# Bond-order conservation along an asymmetric F–H···F unit

## Problem

I consider a model bifluoride salt whose anions are linear units $\mathrm{F}_a$–H···$\mathrm{F}_b$ of charge $-1$; all charges are in units of the elementary charge. The hydrogen lies at a distance $r_1$ from $\mathrm{F}_a$ and $r_2$ from $\mathrm{F}_b$. I also use

$$R=r_1+r_2,\qquad d=\tfrac12(r_2-r_1),$$

so that $R$ is the F···F distance and $d$ is the displacement of the hydrogen from the midpoint towards $\mathrm{F}_a$. In numerical results I label the fluorine atoms so that $d\ge 0$. The surrounding lattice enters the model through the value of $R$ that it sets at each anion site. I work with four premises.

1. **Orbitals and electrons.** Each atom carries one orbital: a $2p$ orbital along the axis on each fluorine, $\chi_a$ and $\chi_b$, and a $1s$ orbital on hydrogen, $\chi_H$. I take them as orthonormal. They hold four electrons, one from each neutral atom and one from the charge of the ion, paired in the two lowest molecular orbitals. The remaining fluorine electrons stay in closed shells.

2. **Hückel Hamiltonian.** All three orbitals have the same Coulomb integral $\alpha$. The resonance integral is $\beta_1$ between $\chi_a$ and $\chi_H$, $\beta_2$ between $\chi_H$ and $\chi_b$, and zero between the fluorines. I choose the orbital phases so that $\beta_1$ and $\beta_2$ are negative.

3. **Populations.** With real coefficients $C_{\mu k}$ of atomic orbital $\mu$ in molecular orbital $k$, the density matrix is $P_{\mu\nu}=2\sum_k C_{\mu k}C_{\nu k}$, summed over the occupied orbitals. The Coulson bond orders are $p_1=P_{aH}$ and $p_2=P_{Hb}$, the Wiberg bond orders are $n_i=p_i^2$, and the charge of atom $\mu$ is $Q_\mu=1-P_{\mu\mu}$.

4. **Bond lengths.** Each Wiberg order is tied to the length of its bond by Pauling's relation,

$$n_i=\exp\left(-\frac{r_i-r_0}{b}\right).\tag{1}$$

Here $r_0$ is the length of an isolated F–H bond and $b$ is a decay length. I use the assumed values $r_0=0.92$ Å and $b=0.32$ Å, so every number below belongs to this model.

The data are made-up readings of the F···F distance at three anion sites, each with an uncertainty of $\pm0.01$ Å:

| Site | A | B | C |
|---|---|---|---|
| $R$ (Å) | 2.40 | 2.30 | 2.25 |

**(a)** Find the density matrix for arbitrary $\beta_1$ and $\beta_2$, and show that $n_1+n_2=1$.

**(b)** Derive the curve that links $r_1$ and $r_2$, its asymptotes, and the smallest F···F distance on it.

**(c)** Decide for each site whether the model admits a geometry. Where it does, find the bond orders, the bond lengths, the charges, and the range of $d$ that the uncertainty in $R$ allows.

**(d)** Find the ratio $\beta_2/\beta_1$ that the premises require. Show that the distance law

$$\beta(r)=\beta_0\exp\left(-\frac{r-r_0}{2b}\right)\tag{2}$$

supplies this ratio, and evaluate the resonance integrals and the Hückel energy with an assumed $\beta_0=-5$ eV.

**(e)** Raise the Coulomb integral of hydrogen to $\alpha+\Delta$, with an assumed $\Delta=4$ eV. Keep Eq. (2), and keep $r_0$ as the length of the isolated bond by applying Eq. (1) to the Wiberg order divided by that of the isolated bond. Find the new sum of bond orders, the new curve, and the charges at site A.

## Solution

### (a) Orbitals, density matrix and sum rule

In the basis $(\chi_a,\chi_H,\chi_b)$ the Hamiltonian is

$$\mathbf H=\begin{pmatrix}\alpha&\beta_1&0\\ \beta_1&\alpha&\beta_2\\ 0&\beta_2&\alpha\end{pmatrix}.$$

I define a positive energy $B$ and two positive pure numbers $c$ and $s$ by

$$B=\sqrt{\beta_1^2+\beta_2^2},\qquad c=\frac{|\beta_1|}{B},\qquad s=\frac{|\beta_2|}{B},$$

so that $c^2+s^2=1$, $\beta_1=-Bc$ and $\beta_2=-Bs$. I then replace the two fluorine orbitals by the orthonormal combinations

$$\phi=c\,\chi_a+s\,\chi_b,\qquad \psi_0=s\,\chi_a-c\,\chi_b .$$

The fluorine block of $\mathbf H$ is $\alpha$ times the unit matrix, so both combinations have the diagonal energy $\alpha$ and do not couple to each other. Their couplings to hydrogen are

$$\langle\chi_H|H|\phi\rangle=c\beta_1+s\beta_2=-B,\qquad \langle\chi_H|H|\psi_0\rangle=s\beta_1-c\beta_2=0 .$$

Hence $\psi_0$ is an eigenfunction with energy $\alpha$, a nonbonding orbital with no amplitude on hydrogen. What remains is a two-level problem in which $\phi$ and $\chi_H$ have equal energies and the coupling $-B$. Its solutions are

$$\psi_\pm=\frac{\phi\pm\chi_H}{\sqrt2},\qquad \varepsilon_\pm=\alpha\mp B .$$

Since $B>0$, the four electrons fill the bonding orbital $\psi_+$, with coefficients $(c,1,s)/\sqrt2$, and the nonbonding orbital $\psi_0$, with coefficients $(s,0,-c)$. Adding twice the outer product of each coefficient vector with itself, I get

$$\mathbf P=\begin{pmatrix}c^2&c&cs\\ c&1&s\\ cs&s&s^2\end{pmatrix}+\begin{pmatrix}2s^2&0&-2cs\\ 0&0&0\\ -2cs&0&2c^2\end{pmatrix}=\begin{pmatrix}1+s^2&c&-cs\\ c&1&s\\ -cs&s&1+c^2\end{pmatrix}.$$

The elements between hydrogen and the fluorines are $p_1=c$ and $p_2=s$, that is,

$$p_i=\frac{|\beta_i|}{\sqrt{\beta_1^2+\beta_2^2}},\qquad n_i=\frac{\beta_i^2}{\beta_1^2+\beta_2^2}.\tag{3}$$

Adding the two Wiberg orders gives the conservation law

$$n_1+n_2=1\tag{4}$$

for every ratio of the resonance integrals. The Coulson orders have no constant sum: $(p_1+p_2)^2=1+2cs$, so $p_1+p_2$ runs from 1 for an isolated bond to $\sqrt2$ for the symmetric unit.

The diagonal of $\mathbf P$ gives the charges, and the square of its corner element gives the Wiberg order $n_{ab}$ between the fluorines:

$$Q_a=-n_2,\qquad Q_H=0,\qquad Q_b=-n_1,\qquad n_{ab}=n_1n_2 .\tag{5}$$

By Eq. (4) the charges add up to $-1$. The fluorine with the weaker bond to hydrogen carries the larger share of the negative charge.

For part (e) I need the sum rule in a form that does not presuppose equal Coulomb integrals. For doubly occupied orbitals in an orthonormal basis, $\mathbf P/2$ is the projector on the occupied space, so $\mathbf P^2=2\mathbf P$. The hydrogen diagonal element of this identity reads $P_{aH}^2+P_{HH}^2+P_{Hb}^2=2P_{HH}$. With $P_{HH}=1-Q_H$ it becomes

$$n_1+n_2=P_{HH}\,(2-P_{HH})=1-Q_H^2 .\tag{6}$$

Equation (6) rests on premises 1 and 3. Premise 2 adds $Q_H=0$, which reduces it to Eq. (4).

### (b) The curve of the two bond lengths

Inserting Eq. (1) into Eq. (4), I obtain

$$e^{-(r_1-r_0)/b}+e^{-(r_2-r_0)/b}=1,\tag{7}$$

or, solved for the second length,

$$r_2=r_0-b\ln\left[1-e^{-(r_1-r_0)/b}\right].$$

Both terms of Eq. (7) are positive, so each is smaller than 1 and both bonds are longer than $r_0$. As $r_2\to\infty$ the second term vanishes and $r_1\to r_0$; the same holds with the labels exchanged. The asymptotes are therefore the lines $r_1=r_0$ and $r_2=r_0$, which describe an FH molecule and a distant fluoride ion.

To identify the shape I put $x_i=e^{(r_i-r_0)/b}=1/n_i$. Equation (7) becomes $x_1+x_2=x_1x_2$, which is

$$(x_1-1)(x_2-1)=1 .$$

The curve is a rectangular hyperbola in the variables $x_i$, and the curve in the $(r_1,r_2)$ plane is its image on logarithmic axes. Differentiating Eq. (7) gives $n_1\,\mathrm dr_1+n_2\,\mathrm dr_2=0$, so its slope is

$$\frac{\mathrm dr_2}{\mathrm dr_1}=-\frac{n_1}{n_2}.$$

Where $n_1>n_2$, a small contraction of the short bond is accompanied by a larger extension of the long bond, and the F···F distance grows.

To find $R$ along the curve I substitute $r_1=R/2-d$ and $r_2=R/2+d$ into Eq. (7). The two terms have a common factor:

$$e^{-(R-2r_0)/2b}\left(e^{d/b}+e^{-d/b}\right)=1 .\tag{8}$$

Taking the logarithm gives

$$R(d)=2r_0+2b\ln\left(2\cosh\frac db\right).\tag{9}$$

The hyperbolic cosine has its minimum value 1 at $d=0$ and increases with $|d|$. The shortest unit is thus the symmetric one, with $n_1=n_2=\tfrac12$ and

$$R_{\min}=2r_0+2b\ln2 .\tag{10}$$

With the assumed parameters,

$$R_{\min}=2(0.92\ \text{Å})+2(0.32\ \text{Å})\ln2=2.284\ \text{Å}.$$

Each half bond is then 1.142 Å long, which exceeds $r_0$ by $b\ln2=0.222$ Å. For other points on the curve I choose $n_1$, take $n_2=1-n_1$, and invert Eq. (1) to $r_i=r_0-b\ln n_i$:

| $n_1$ | $r_1$ (Å) | $r_2$ (Å) | $R$ (Å) |
|---|---|---|---|
| 0.50 | 1.142 | 1.142 | 2.284 |
| 0.70 | 1.034 | 1.305 | 2.339 |
| 0.90 | 0.954 | 1.657 | 2.611 |
| 0.99 | 0.923 | 2.394 | 3.317 |

### (c) The three sites

A given $R$ fixes the product of the bond orders, because multiplying the two Pauling relations gives

$$w\equiv n_1n_2=\exp\left(-\frac{R-2r_0}{b}\right).$$

By Eq. (5), $w$ is also the Wiberg order between the fluorines. Knowing both the sum and the product, I find $n_1$ and $n_2$ as the roots of $n^2-n+w=0$:

$$n_{1,2}=\tfrac12\left(1\pm\sqrt{1-4w}\right).\tag{11}$$

The roots are real for $w\le\tfrac14$, which is the condition $R\ge R_{\min}$.

**Site A.** The exponent is a ratio of two lengths,

$$w=\exp\left(-\frac{2.40\ \text{Å}-1.84\ \text{Å}}{0.32\ \text{Å}}\right)=0.1738,$$

and Eq. (11) gives $n_1=0.776$ and $n_2=0.224$. The bond lengths follow:

$$r_1=0.92\ \text{Å}-(0.32\ \text{Å})\ln(0.7761)=1.001\ \text{Å},$$

$$r_2=0.92\ \text{Å}-(0.32\ \text{Å})\ln(0.2239)=1.399\ \text{Å}.$$

Their sum returns the given $R$, and half their difference is $d=0.199$ Å.

**Site B.** The same steps with $R=2.30$ Å give $w=0.2375$, which is again below $\tfrac14$. I collect both sites, with the charges from Eq. (5):

| Quantity | Site A | Site B |
|---|---|---|
| $n_1$ | 0.776 | 0.612 |
| $n_2$ | 0.224 | 0.388 |
| $r_1$ (Å) | 1.001 | 1.077 |
| $r_2$ (Å) | 1.399 | 1.223 |
| $d$ (Å) | 0.199 | 0.073 |
| $Q_a$ | -0.224 | -0.388 |
| $Q_b$ | -0.776 | -0.612 |

**Site C.** Here $w=0.2777$ exceeds $\tfrac14$, and Eq. (11) has no real roots. The left side of Eq. (8), which is the sum of the two Pauling orders, equals $2\sqrt w\cosh(d/b)$. At this site it is at least 1.054 wherever I put the hydrogen, in conflict with Eq. (4). The reading lies 0.034 Å below $R_{\min}$, which is more than its uncertainty. Site C is therefore incompatible with the four premises at the assumed $r_0$ and $b$.

**Range of the hydrogen position.** Subtracting Eq. (10) from Eq. (9) gives $R-R_{\min}=2b\ln\cosh(d/b)$, with the inverse

$$d=b\,\operatorname{arcosh}\left[\exp\left(\frac{R-R_{\min}}{2b}\right)\right].\tag{12}$$

I hold $r_0$ and $b$ fixed and evaluate Eq. (12) at both ends of each uncertainty interval. At site A, $d$ lies between 0.190 Å and 0.208 Å. At site B it lies between 0.045 Å and 0.093 Å, a wider range for the same uncertainty in $R$.

The difference follows from the slope of Eq. (9). By Eq. (8) the bond orders are $n_{1,2}=e^{\pm d/b}/[2\cosh(d/b)]$, so $n_1-n_2=\tanh(d/b)$ and

$$\frac{\mathrm dR}{\mathrm dd}=2\tanh\frac db=2\,(n_1-n_2).$$

A small change in $R$ thus changes $d$ by that amount times $1/[2(n_1-n_2)]$. This factor is 0.905 at site A and 2.24 at site B, and it diverges as the unit becomes symmetric. Expanding Eq. (9) about the symmetric point gives

$$R-R_{\min}=\frac{d^2}{b}-\frac{d^4}{6b^3}+\dots,$$

so the displacement sets in as a square root, $d\approx\sqrt{b\,(R-R_{\min})}$. At site B, where $R-R_{\min}=0.0164$ Å, this leading term gives 0.0724 Å, against 0.0727 Å from Eq. (12).

Where can the hydrogen sit at a given F···F distance? The plot shows $R(d)$ from Eq. (9) and its leading approximation $R_{\min}+d^2/b$ for $r_0=0.92$ Å and $b=0.32$ Å, with the three readings as horizontal lines. The lines of sites A and B each cut the curve at two mirror-image positions, those of B near the flat bottom, where the parabola is accurate and a small change in $R$ moves the hydrogen far, while the line of site C passes below the minimum at 2.284 Å.

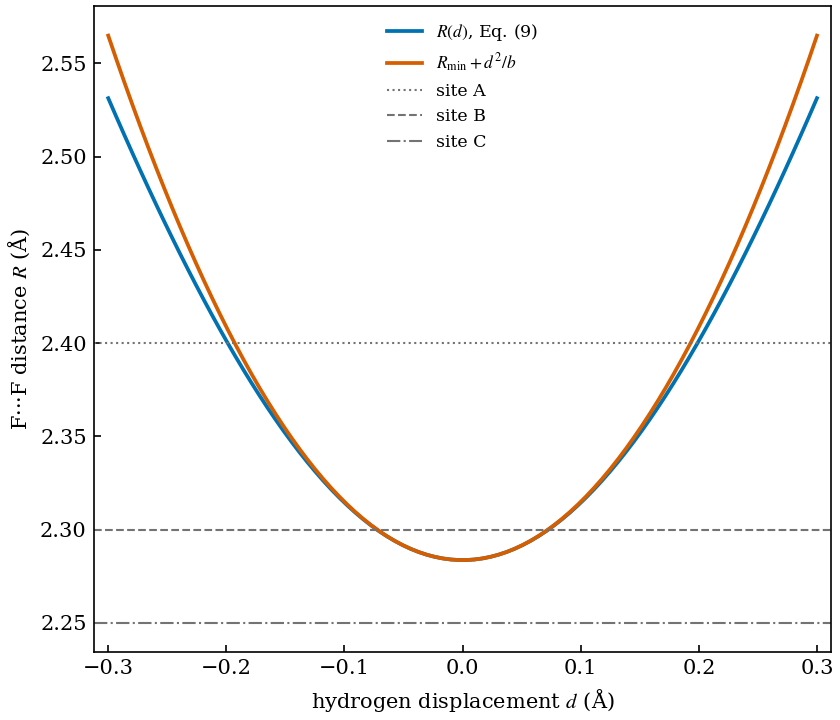

### (d) Resonance integrals and Hückel energy

Equation (3) gives $n_2/n_1=(\beta_2/\beta_1)^2$, while Eq. (1) gives $n_2/n_1=e^{-(r_2-r_1)/b}$. The two integrals have the same sign, so the premises require

$$\frac{\beta_2}{\beta_1}=\sqrt{\frac{n_2}{n_1}}=\exp\left(-\frac{r_2-r_1}{2b}\right)=e^{-d/b}.$$

The ratio is 0.537 at site A and 0.797 at site B. Dividing $\beta(r_2)$ by $\beta(r_1)$ in Eq. (2) gives this same expression, as was to be shown. The decay length of the resonance integral is twice that of the bond order because the Wiberg order is quadratic in $\beta_i$.

Comparison of Eqs. (1) and (2) shows that $\beta_i=\beta_0\sqrt{n_i}$ on the curve. At site A,

$$\beta_1=(−5\ \text{eV})\sqrt{0.7761}=-4.40\ \text{eV},\qquad \beta_2=(−5\ \text{eV})\sqrt{0.2239}=-2.37\ \text{eV}.$$

At site B the values are $\beta_1=-3.91$ eV and $\beta_2=-3.12$ eV.

I take the Hückel energy to be the sum of the occupied orbital energies,

$$E=2(\alpha-B)+2\alpha=4\alpha-2B .$$

For any pair of lengths, on the curve or off it, Eq. (2) gives

$$B^2=\beta_0^2\left[e^{-(r_1-r_0)/b}+e^{-(r_2-r_0)/b}\right].\tag{13}$$

The bracket equals 1 on the curve of Eq. (7), so that curve is the contour $B=|\beta_0|$ of the Hückel energy. At both sites, and at every other point of the curve, $E-4\alpha=-2|\beta_0|=-10.0$ eV. This energy therefore singles out no point on the curve; in the model it is the given $R$ that fixes $|d|$.

### (e) Polar bonds

I mark bond orders and charges for $\Delta>0$ with a prime. The shift of the hydrogen level leaves the fluorine block and both couplings unchanged, so $\psi_0$ is still an eigenfunction with energy $\alpha$. The two-level problem in the basis $(\phi,\chi_H)$ becomes

$$\begin{pmatrix}\alpha&-B\\ -B&\alpha+\Delta\end{pmatrix},\qquad \varepsilon_\pm=\alpha+\frac{\Delta\mp D}{2},\qquad D=\sqrt{\Delta^2+4B^2}.$$

Since $D>\Delta$, one level lies below $\alpha$ and the other above it. The occupied orbitals are again $\psi_0$ and the bonding orbital, which is now

$$\psi_+=\cos\theta\;\phi+\sin\theta\;\chi_H,\qquad \cos2\theta=\frac{\Delta}{D},\qquad \sin2\theta=\frac{2B}{D}.$$

Because $\psi_0$ has no amplitude on hydrogen, the hydrogen row of the density matrix comes from $\psi_+$:

$$P_{HH}=2\sin^2\theta=1-\frac{\Delta}{D},\qquad P_{aH}=c\sin2\theta,\qquad P_{Hb}=s\sin2\theta .$$

The charge and the Wiberg orders are therefore

$$Q_H'=\frac{\Delta}{D},\qquad n_i'=\frac{4\beta_i^2}{\Delta^2+4B^2}.\tag{14}$$

Their sum is $n_1'+n_2'=4B^2/D^2=1-Q_H'^2$, in agreement with Eq. (6).

For the isolated bond I set $\beta_1=\beta_0$ and $\beta_2=0$ in Eq. (14), which gives its Wiberg order

$$n_0=\frac{4\beta_0^2}{\Delta^2+4\beta_0^2}=\frac{100\ \text{eV}^2}{116\ \text{eV}^2}=0.862.$$

The rescaled Pauling relation is $n_i'/n_0=e^{-(r_i-r_0)/b}$, and by Eq. (2) its right side equals $\beta_i^2/\beta_0^2$. Inserting Eq. (14) on the left, I get

$$\frac{\beta_i^2}{\beta_0^2}\,\frac{\Delta^2+4\beta_0^2}{\Delta^2+4B^2}=\frac{\beta_i^2}{\beta_0^2},$$

which requires $B^2=\beta_0^2$. By Eq. (13) this is Eq. (7) again. Under the premises of this part, the curve, its minimum $R_{\min}=2.284$ Å and all bond lengths of part (c) are independent of $\Delta$. Since $B$ is constant along the curve, so are the hydrogen charge and the sum of the bond orders:

$$Q_H'=\frac{4\ \text{eV}}{10.77\ \text{eV}}=0.371,\qquad n_1'+n_2'=n_0=0.862.$$

The unchanged geometry means that $c^2$ and $s^2$ keep the values $n_1$ and $n_2$ of part (c), so $n_i'=n_0n_i$. The population of $\mathrm{F}_a$ is $P_{aa}=2c^2\cos^2\theta+2s^2=c^2(1+Q_H')+2s^2$, and that of $\mathrm{F}_b$ follows by exchanging $c$ and $s$. Hence

$$Q_a'=-n_2-n_1Q_H',\qquad Q_b'=-n_1-n_2Q_H' .$$

The electron population that leaves the hydrogen is shared between the fluorines in the ratio $n_1:n_2$. At site A the bond orders are $n_1'=0.669$ and $n_2'=0.193$, and the charges are $Q_a'=-0.512$, $Q_H'=0.371$ and $Q_b'=-0.859$, whose sum before rounding is the charge $-1$ of the anion.